# Solubility limit of antimony in silicon in equilibrium with a solid precipitate

**Question.** A silicon crystal contains dissolved antimony and a solid antimony-rich precipitate of fixed composition. The temperature lies below the eutectic temperature, and no liquid is present.

(a) Derive the equilibrium concentration $C_s(T)$ of dissolved antimony by minimising the free energy of the closed crystal.

(b) Derive it again from the thermodynamics of the coexistence line, without counting configurations.

(c) State what each derivation assumes.

(d) Apply the result to two solubility readings.

The result to be shown is

$$C_s=N_{\rm site}\,e^{\Delta S/k}\,e^{-\Delta H/kT},\qquad \frac{d\ln C_s}{d(1/T)}=-\frac{\Delta H}{k}. \tag{1}$$

## Conventions

The pressure is fixed, and $k$ is the Boltzmann constant. The solution holds $M$ silicon atoms and $n$ antimony atoms, each on one lattice site. The site fraction and the concentration are

$$x=\frac{n}{M+n},\qquad C=N_{\rm site}\,x, \tag{2}$$

where $N_{\rm site}$ is the number of lattice sites per volume, taken as independent of temperature.

The precipitate has the formula SbSi$_r$ with fixed $r\ge 0$; $r=0$ is elemental antimony. Three free energies are needed:

- $g_{\rm Si}$, per atom of pure silicon;
- $g_P$, per formula unit of precipitate;
- $g_D$, per dissolved antimony atom on a specified site, so that a solution with all positions specified has free energy $Mg_{\rm Si}+ng_D$.

All three depend on temperature but not on $x$. Dissolving one antimony atom, together with the $r$ silicon atoms released beside it, changes the free energy, apart from the configurational part, by

$$\Delta g=g_D+r\,g_{\rm Si}-g_P=\Delta H-T\Delta S. \tag{3}$$

Here $\Delta H$ is positive when dissolution absorbs heat. The entropy $\Delta S$ contains every contribution except the choice of sites. Both are taken as constant over the temperature range, unless a dependence on $T$ is written out.

## (a) First derivation: minimum of the free energy

**Step 1: conservation.** The crystal contains $N_D$ antimony atoms and $M_{\rm tot}$ silicon atoms in total. If $n$ antimony atoms are dissolved, the precipitate has $N_D-n$ formula units, and

$$M=M_{\rm tot}-r(N_D-n),\qquad \frac{dM}{dn}=r. \tag{4}$$

**Step 2: free energy.** The dissolved atoms can be placed on the $M+n$ sites in

$$W=\frac{(M+n)!}{M!\,n!} \tag{5}$$

ways, all of equal energy. The total free energy is therefore

$$G(n)=(N_D-n)g_P+Mg_{\rm Si}+ng_D-kT\ln W. \tag{6}$$

**Step 3: derivative of the configurational term.** For large $M$ and $n$, Stirling's formula gives

$$\ln W=(M+n)\ln(M+n)-M\ln M-n\ln n. \tag{7}$$

Differentiation with $dM/dn=r$ produces the constants $(1+r)-r-1=0$, which cancel. What remains is

$$\frac{d\ln W}{dn}=(1+r)\ln(M+n)-r\ln M-\ln n=-\ln x-r\ln(1-x). \tag{8}$$

**Step 4: equilibrium.** Equations (3), (6) and (8) give

$$\frac{dG}{dn}=\Delta g+kT\left[\ln x+r\ln(1-x)\right]. \tag{9}$$

Setting this to zero yields

$$x_s(1-x_s)^r=q,\qquad q=e^{-\Delta g/kT}. \tag{10}$$

**Step 5: type of stationary point.** From equations (2) and (4), $dx/dn=[1-(1+r)x]/(M+n)$. A second differentiation gives

$$\frac{d^2G}{dn^2}=\frac{kT}{M+n}\,\frac{[1-(1+r)x]^2}{x(1-x)}. \tag{11}$$

This is positive for $x<1/(1+r)$, that is, for a solution poorer in antimony than the precipitate. The stationary point is a minimum. Below $x_s$ the derivative (9) is negative, so antimony continues to dissolve until $x$ reaches $x_s$ or the precipitate is used up.

**Step 6: dilute solution.** For $r=0$, equation (10) is $x_s=q$. For $r>0$, insert $x_s=q(1+aq+\dots)$ into equation (10). The terms of order $q^2$ require $a-r=0$, hence

$$x_s=q\,(1+rq+\dots). \tag{12}$$

In the dilute limit $rq\ll1$ the result is again $x_s=q$. With equations (2) and (3),

$$C_s=N_{\rm site}\,e^{-\Delta g/kT}=N_{\rm site}\,e^{\Delta S/k}e^{-\Delta H/kT}.$$

The logarithm is $\ln C_s=\ln N_{\rm site}+\Delta S/k-\Delta H/kT$. It is linear in $1/T$ with slope $-\Delta H/k$, which proves equation (1).

**Check without Stirling's formula.** Take $r=0$, $\Delta g>0$ and an unlimited supply of precipitate. The probability of $n$ dissolved atoms is proportional to $\binom{M+n}{n}q^n$. The binomial series gives

$$Z=\sum_{n=0}^{\infty}\binom{M+n}{n}q^n=(1-q)^{-(M+1)},\qquad \langle n\rangle=q\,\frac{d\ln Z}{dq}=(M+1)\frac{q}{1-q}. \tag{13}$$

For $M\to\infty$, $\langle n\rangle/M\to q/(1-q)$. Since $n/M=x/(1-x)$, this is $x=q$, in agreement with Step 6.

## (b) Second derivation: the coexistence line

This derivation uses neither equation (5) nor Stirling's formula. Its starting point is Henry's law for the chemical potential $\mu_D$ of dissolved antimony:

$$\left(\frac{\partial\mu_D}{\partial x}\right)_T=\frac{kT}{x}. \tag{14}$$

**Step 1: the pinned potential.** Exchange of one formula unit between solution and precipitate leaves the free energy unchanged if $\mu_D+r\mu_{\rm Si}=g_P$. The Gibbs–Duhem relation at constant temperature and pressure, $(1-x)\,d\mu_{\rm Si}+x\,d\mu_D=0$, turns equation (14) into

$$d\mu_{\rm Si}=-\frac{kT\,dx}{1-x},\qquad \mu_{\rm Si}=g_{\rm Si}+kT\ln(1-x). \tag{15}$$

In the dilute limit $\mu_{\rm Si}\to g_{\rm Si}$. The equilibrium condition becomes

$$\mu_D(T,x_s)=\mu_P(T),\qquad \mu_P=g_P-r\,g_{\rm Si}. \tag{16}$$

The right-hand side depends on temperature alone. In this sense the precipitate pins the chemical potential of antimony.

**Step 2: motion along the line.** Define the partial entropy $s_D=-(\partial\mu_D/\partial T)_x$ and the precipitate entropy $s_P=-d\mu_P/dT$. If the temperature changes by $dT$ and the phases stay in equilibrium, both sides of equation (16) change equally:

$$-s_D\,dT+kT\,d\ln x_s=-s_P\,dT. \tag{17}$$

Therefore

$$kT\,\frac{d\ln x_s}{dT}=s_D-s_P. \tag{18}$$

**Step 3: entropy replaced by heat.** Define $h_D=\mu_D+Ts_D$ and $h_P=\mu_P+Ts_P$. Since $\mu_D=\mu_P$ on the line,

$$s_D-s_P=\frac{h_D-h_P}{T}=\frac{\Delta H}{T}. \tag{19}$$

Equation (18) becomes the van 't Hoff equation

$$\frac{d\ln x_s}{dT}=\frac{\Delta H}{kT^2}. \tag{20}$$

Because $d(1/T)=-dT/T^2$, this is the same as $d\ln x_s/d(1/T)=-\Delta H/k$. The slope in equation (1) is obtained before any prefactor is known.

**Step 4: dependence on composition.** Interchange of the mixed derivatives of $\mu_D$ and equation (14) give

$$\left(\frac{\partial s_D}{\partial x}\right)_T=-\frac{\partial}{\partial T}\frac{kT}{x}=-\frac{k}{x},\qquad s_D=s_D^\circ(T)-k\ln x. \tag{21}$$

The derivative of $h_D$ with respect to $x$ is $kT/x-T(k/x)=0$. The heat of solution is thus independent of $x$. The entropy of solution has a part $-k\ln x$ set by dilution and a remainder

$$\Delta S=s_D^\circ-s_P. \tag{22}$$

**Step 5: integration.** With constant $\Delta H$, integration of equation (20) from a reference temperature $T_1$ gives

$$\ln x_s(T)=\ln x_s(T_1)+\frac{\Delta H}{k}\left(\frac1{T_1}-\frac1T\right). \tag{23}$$

The constant follows from equations (19), (21) and (22) at $T_1$:

$$\frac{\Delta H}{T_1}=\Delta S-k\ln x_s(T_1),\qquad \ln x_s(T_1)=\frac{\Delta S}{k}-\frac{\Delta H}{kT_1}. \tag{24}$$

Insertion into equation (23) cancels the terms in $T_1$:

$$\ln x_s(T)=\frac{\Delta S}{k}-\frac{\Delta H}{kT}. \tag{25}$$

Multiplication of $x_s$ by $N_{\rm site}$ gives equation (1) a second time.

## (c) What each derivation assumes

| Premise | First derivation | Second derivation |
|---|---|---|
| Solute | random placement on equivalent sites, all arrangements equal in energy | Henry's law, equation (14), from $x=0$ up to $x_s$ |
| Mathematics | large $M$ and $n$ for Stirling's formula | differentiable potentials along the line |
| Host potential | follows from the count $W$ | follows from the Gibbs–Duhem relation |
| Dilution | needed for $r>0$, equation (12) | needed for $r>0$, equation (16) |
| Meaning of $\Delta S$ | entropy without the choice of sites | entropy without the term $-k\ln x$ |

The two meanings of $\Delta S$ agree. Random placement gives $\mu_D=g_D+kT\ln x$, whose temperature derivative at fixed $x$ separates into $-s_D^\circ=dg_D/dT$ and $k\ln x$.

Both derivations share these premises:

1. Solution and precipitate are in equilibrium at fixed pressure.
2. The precipitate is solid, has fixed composition, and carries no interface or strain energy that depends on its size.
3. The free energy $g_D$, including that of the electron a donor gives up, does not depend on $x$.
4. $N_{\rm site}$, $\Delta H$ and $\Delta S$ are constant over the temperature range.

**Variable heat of solution.** Suppose that $\Delta H$ varies with temperature through a constant heat-capacity difference $\Delta c$:

$$\Delta H(T)=\Delta H_1+\Delta c\,(T-T_1),\qquad \Delta S(T)=\Delta S_1+\Delta c\ln\frac{T}{T_1}. \tag{26}$$

In the derivative of $\Delta S(T)/k-\Delta H(T)/kT$ the two terms $\pm\Delta c/kT$ cancel, and equation (20) remains true with $\Delta H(T)$. The plot of $\ln C_s$ against $1/T$ is then curved. Its tangent at $T$ has slope $-\Delta H(T)/k$ and meets the axis $1/T=0$ at $\ln N_{\rm site}+\Delta S(T)/k$.

**Role of the third premise.** Let each dissolved atom be an ionised donor, so that $g_D=g_++\mu_e$, where $g_+$ belongs to the ion and $\mu_e$ is the electron chemical potential. If $\mu_e$ is held fixed at each temperature independently of $x$, the derivations stand. Suppose instead that the donors supply all the electrons, that holes are absent and that the electron gas is nondegenerate. With conduction-band edge $\varepsilon_c$ and effective density of states $N_c$,

$$\mu_e=\varepsilon_c+kT\ln\frac{N_{\rm site}x}{N_c}. \tag{27}$$

With $\Delta g_+=g_++\varepsilon_c+r\,g_{\rm Si}-g_P$, the dilute equilibrium condition is

$$\ln x_s+\ln\frac{N_{\rm site}x_s}{N_c}=-\frac{\Delta g_+}{kT},\qquad C_s=\sqrt{N_{\rm site}N_c}\;e^{-\Delta g_+/2kT}. \tag{28}$$

The exponent now contains half of $\Delta g_+$. Equation (1) therefore requires the third premise.

## (d) Application to two readings

Consider a model crystal with an elemental precipitate, $r=0$, and an assumed site density of 5 × 10²² cm$^{-3}$. The made-up readings are $C_a=$ 3.5 × 10¹⁷ cm$^{-3}$ at $T_a=$ 750 K and $C_c=$ 1.5 × 10¹⁸ cm$^{-3}$ at $T_c=$ 850 K. Both temperatures are taken to lie below the eutectic temperature of the model.

**Heat of solution.** Subtraction of equation (25) at the two temperatures gives

$$\Delta H=\frac{k\ln(C_c/C_a)}{1/T_a-1/T_c}. \tag{29}$$

The value is 0.799 eV per antimony atom. The site density cancels in the ratio and does not affect it.

**Entropy of solution.** From the first reading,

$$\frac{\Delta S}{k}=\ln\frac{C_a}{N_{\rm site}}+\frac{\Delta H}{kT_a}. \tag{30}$$

The value is 0.500. It depends on the assumed site density through the logarithm.

**Solubility between the readings.** Equation (1) gives the following values for the model.

| $T$ (K) | $x_s$ | $C_s$ (cm$^{-3}$) |
|---|---|---|
| 750 | 7.00 × 10⁻⁶ | 3.5 × 10¹⁷ |
| 800 | 1.52 × 10⁻⁵ | 7.58 × 10¹⁷ |
| 850 | 3.00 × 10⁻⁵ | 1.5 × 10¹⁸ |

The middle concentration also follows directly from the straight line in $1/T$:

$$C_b=C_a\left(\frac{C_c}{C_a}\right)^w,\qquad w=\frac{1/T_a-1/T_b}{1/T_a-1/T_c}. \tag{31}$$

This form contains no site density.

**Dissolved fraction.** Let the crystal contain $y=N_D/M=$ 2 × 10⁻⁵ antimony atoms per silicon atom. For $r=0$ all silicon atoms remain in the solution, and the dissolved ratio is $n/M=x_s/(1-x_s)$. While precipitate is present, the dissolved fraction of the antimony is

$$f=\frac{x_s}{y(1-x_s)}. \tag{32}$$

At 750 K, $f=$ 0.350. If dissolved atoms are counted as active and precipitated atoms as inactive, $f$ is also the active fraction at equilibrium.

**Complete dissolution.** The last precipitate disappears when $f=1$, that is, at $x_*=y/(1+y)$. Equation (25) solved for temperature gives

$$T_*=\frac{\Delta H}{\Delta S-k\ln x_*}. \tag{33}$$

The model value is 820 K, between the temperatures of the two readings. Because $\Delta H>0$, $x_s$ exceeds $x_*$ above $T_*$. The derivative (9) is then negative up to $n=N_D$, and all the antimony is dissolved at equilibrium.

Complete dissolution, equation (33), appears as the kink in the plot of the equilibrium dissolved fraction $f$ against temperature, drawn for the antimony content $y=$ 2 × 10⁻⁵ and for half and twice that content, with $\Delta H=$ 0.799 eV and $\Delta S/k=$ 0.500 held fixed. Below the kink $f$ follows equation (32) and rises with temperature; above it no precipitate is left and $f=1$. A larger antimony content moves the kink to a higher temperature.

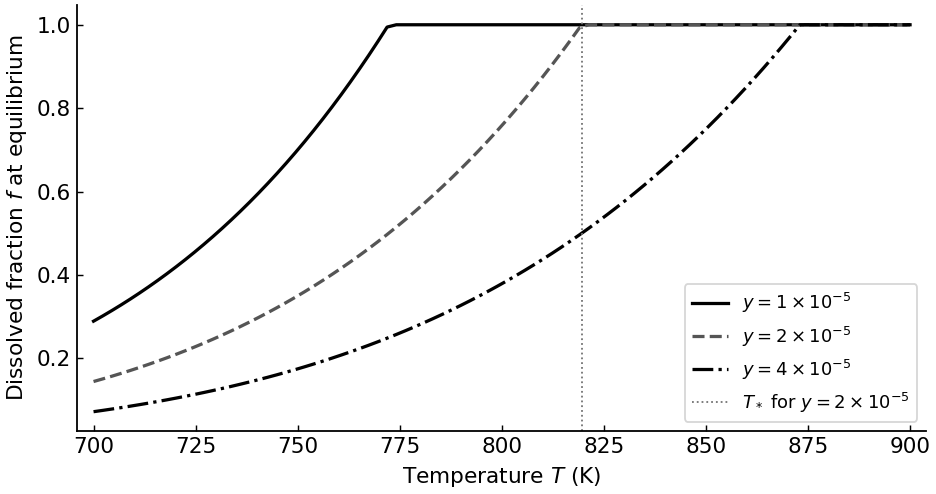

